## Problem: methane window for InGaAs under a SiN$_x$ mask

An InGaAs layer with a SiN$_x$ mask is etched in a CH$_4$/H$_2$/Ar plasma. Both surfaces start free of carbon.

**Surface model**

- Carbon arrives and sticks at the flux $J$ on both surfaces. It is proportional to the methane share $f$ of the feed gas: $J=kf$.
- A first carbon layer holds $N$ atoms per area. Its filled fraction is $\theta$.
- Hydrogen and ions remove carbon at the flux $E\theta$ from a partly filled first layer, and at $E$ from a full layer or a thicker film.
- In and Ga leave together as methyl compounds, with $m$ methyl groups per metal atom. Their summed flux is $G\theta$, so $G$ is the metal flux at a full first layer. Arsenic leaves in step with the metal as a carbon-free hydride.
- Carbon beyond the first layer is called polymer. It buries the semiconductor and stops the loss of metal.
- The mask is inert: it neither erodes nor consumes carbon.
- $E$, $G$ and $k$ do not depend on $f$.

**Assumed parameters of the model**

| Quantity | Value |
|---|---|
| Carbon flux per unit methane share, $k$ | 10¹⁶ cm⁻² s⁻¹ |
| Carbon cleaning flux, $E$ | 10¹⁵ cm⁻² s⁻¹ |
| Metal flux at full first layer, $G$ | 5 × 10¹⁴ cm⁻² s⁻¹ |
| Methyl groups per metal atom, $m$ | 3 |
| Carbon in a full first layer, $N$ | 10¹⁵ cm⁻² |
| In plus Ga atoms per volume of semiconductor, $n_3$ | 2 × 10²² cm⁻³ |
| Carbon atoms per volume of polymer, $n_C$ | 5 × 10²² cm⁻³ |

**Find**

1. The range of $f$ in which the mask gains polymer while the semiconductor stays clean. "Clean" means a steady first-layer filling $\theta<1$.
2. The steady etch rate and the polymer growth rate on the mask at $f=$ 18 %.
3. The time until a clean semiconductor is buried at $f=$ 30 %, and the depth etched by then.
4. Whether a return to 18 % clears the semiconductor after a total of 60 s at 30 %, and how long clearing takes at 5 %.

## Solution

### 1. Carbon balance and window

**Mask.** Below a full first layer, arrival minus cleaning gives

$$N\frac{d\theta}{dt}=J-E\theta,\qquad \theta(0)=0,$$

$$\theta(t)=\frac{J}{E}\left(1-e^{-Et/N}\right).$$

- $J<E$: $\theta$ tends to $J/E<1$. No polymer forms.
- $J=E$: $\theta$ approaches 1 but does not reach it in finite time. No polymer forms.
- $J>E$: $\theta$ reaches 1 in finite time. Polymer then grows with the net carbon flux $J-E$.

The mask therefore gains polymer exactly when $J>E$.

**Semiconductor.** Each departing metal atom takes $m$ carbon atoms with it. This adds the loss $mG\theta$:

$$N\frac{d\theta}{dt}=J-(E+mG)\theta .$$

With $K=E+mG$, the solution is

$$\theta(t)=\frac{J}{K}\left(1-e^{-Kt/N}\right).$$

The steady filling $J/K$ is below 1 exactly when $J<K$. Both conditions together give

$$\boxed{E<J<E+mG}$$

for surfaces that start clean. Division by $k$ turns this into a range of methane share:

$$\frac{E}{k}<f<\frac{E+mG}{k}.$$

- Lower edge: $E/k=$ 10.0 %.
- Total removal capacity: $K=$ 2.50 × 10¹⁵ cm⁻² s⁻¹.
- Upper edge: $K/k=$ 25.0 %.

### 2. Rates inside the window

At $f=$ 18 % the carbon flux is $J=kf=$ 1.80 × 10¹⁵ cm⁻² s⁻¹, which lies between $E$ and $K$.

The steady filling on the semiconductor is

$$\theta_s=\frac{J}{E+mG},$$

with the value 0.720. The metal flux is $G\theta_s$. Division by the metal density gives the etch rate

$$r=\frac{G\theta_s}{n_3}=\frac{GJ}{n_3(E+mG)} .$$

Units: (cm⁻² s⁻¹)/(cm⁻³) = cm s⁻¹. The result is $r=$ 0.180 nm/s.

On the mask, the first layer is full after

$$t_m=\frac{N}{E}\ln\frac{J}{J-E},$$

which is 0.811 s. From then on the polymer thickens at

$$p=\frac{J-E}{n_C},$$

which is 0.160 nm/s.

Carbon check on the semiconductor:

- removed by cleaning: $E\theta_s=$ 7.20 × 10¹⁴ cm⁻² s⁻¹;
- removed with the metal: $mG\theta_s=$ 1.08 × 10¹⁵ cm⁻² s⁻¹.

Their sum is the arriving flux $J$.

### 3. Burial above the window

At $f=$ 30 % the carbon flux is $J=$ 3.00 × 10¹⁵ cm⁻² s⁻¹, which exceeds $K$. Setting $\theta(t_b)=1$ gives

$$t_b=\frac{N}{K}\ln\frac{J}{J-K},$$

which is 0.717 s.

The depth follows from the carbon balance. By $t_b$ the carbon $Jt_b$ has arrived and $N$ remains, so $Jt_b-N$ has been removed. At every moment the ratio of metal loss to carbon loss is $G\theta/(K\theta)=G/K$. Hence

$$d=\frac{G}{n_3K}\left(Jt_b-N\right),$$

which is 0.115 nm. Etching then stops.

The etch rate of the semiconductor rises in proportion to $f$ and drops to zero at the upper edge of the window, while polymer growth on the mask sets in at the lower edge. Plotted are the steady rates on surfaces that start clean, against the methane share, with $k$, $E$, $G$, $m$, $n_3$ and $n_C$ held at their assumed values.

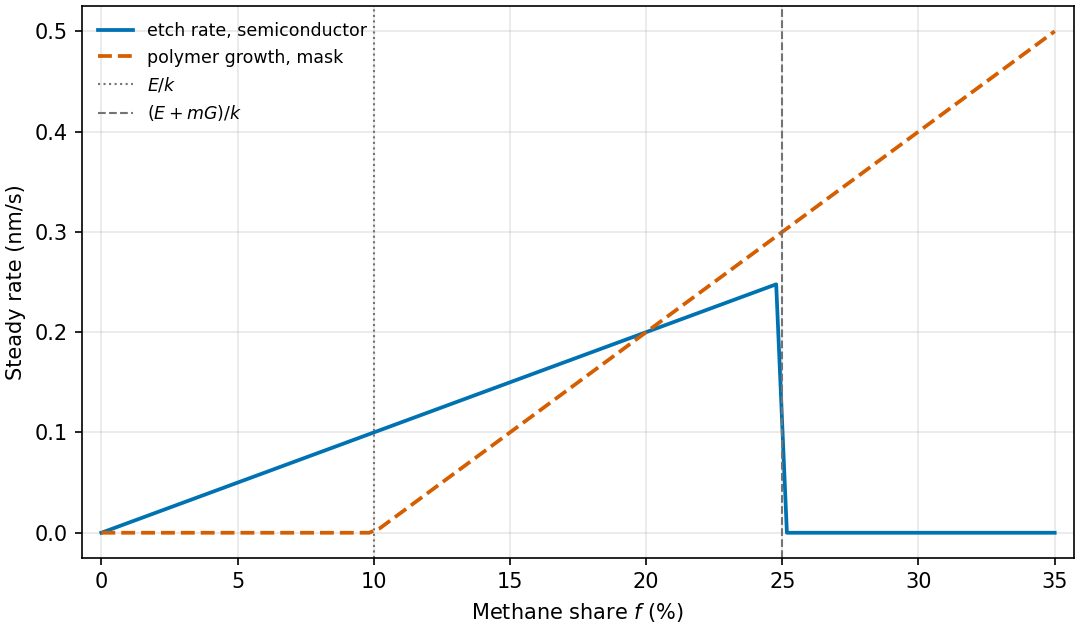

### 4. Recovery after burial

Under polymer the metal flux is zero. The term $mG$ drops out, and the net carbon flux on the semiconductor is $J-E$, as on the mask.

**Return to 18 %.** Here $J>E$, so the polymer keeps growing at 0.160 nm/s. The semiconductor does not clear, although the same gas mixture keeps an initially clean surface clean. Inside the window the outcome depends on the starting state.

**Polymer to be removed.** Let $J_c$ be the carbon flux at 30 % and $t_r$ the total time spent there. The thickness beyond the first layer is

$$h=\frac{(J_c-E)(t_r-t_b)}{n_C},$$

which is 23.7 nm.

**Clearing at 5 %.** The carbon flux is now $J_d=$ 5.00 × 10¹⁴ cm⁻² s⁻¹, below $E$. The polymer thins at $(E-J_d)/n_C$, so it is gone after

$$t_c=\frac{n_Ch}{E-J_d}=\frac{J_c-E}{E-J_d}\,(t_r-t_b),$$

which is 237 s. Metal loss then resumes and $\theta$ falls below 1. From this state, a return to 18 % leads to the steady filling $\theta_s$ of part 2.

## Results

| Quantity | Value |
|---|---|
| Window of methane share | 10.0 % to 25.0 % |
| Etch rate at 18 % | 0.180 nm/s |
| Polymer growth on mask at 18 % | 0.160 nm/s |
| Burial time at 30 % | 0.717 s |
| Depth etched before burial | 0.115 nm |
| Clearing time at 5 % | 237 s |

These values belong to the model with its assumed parameters.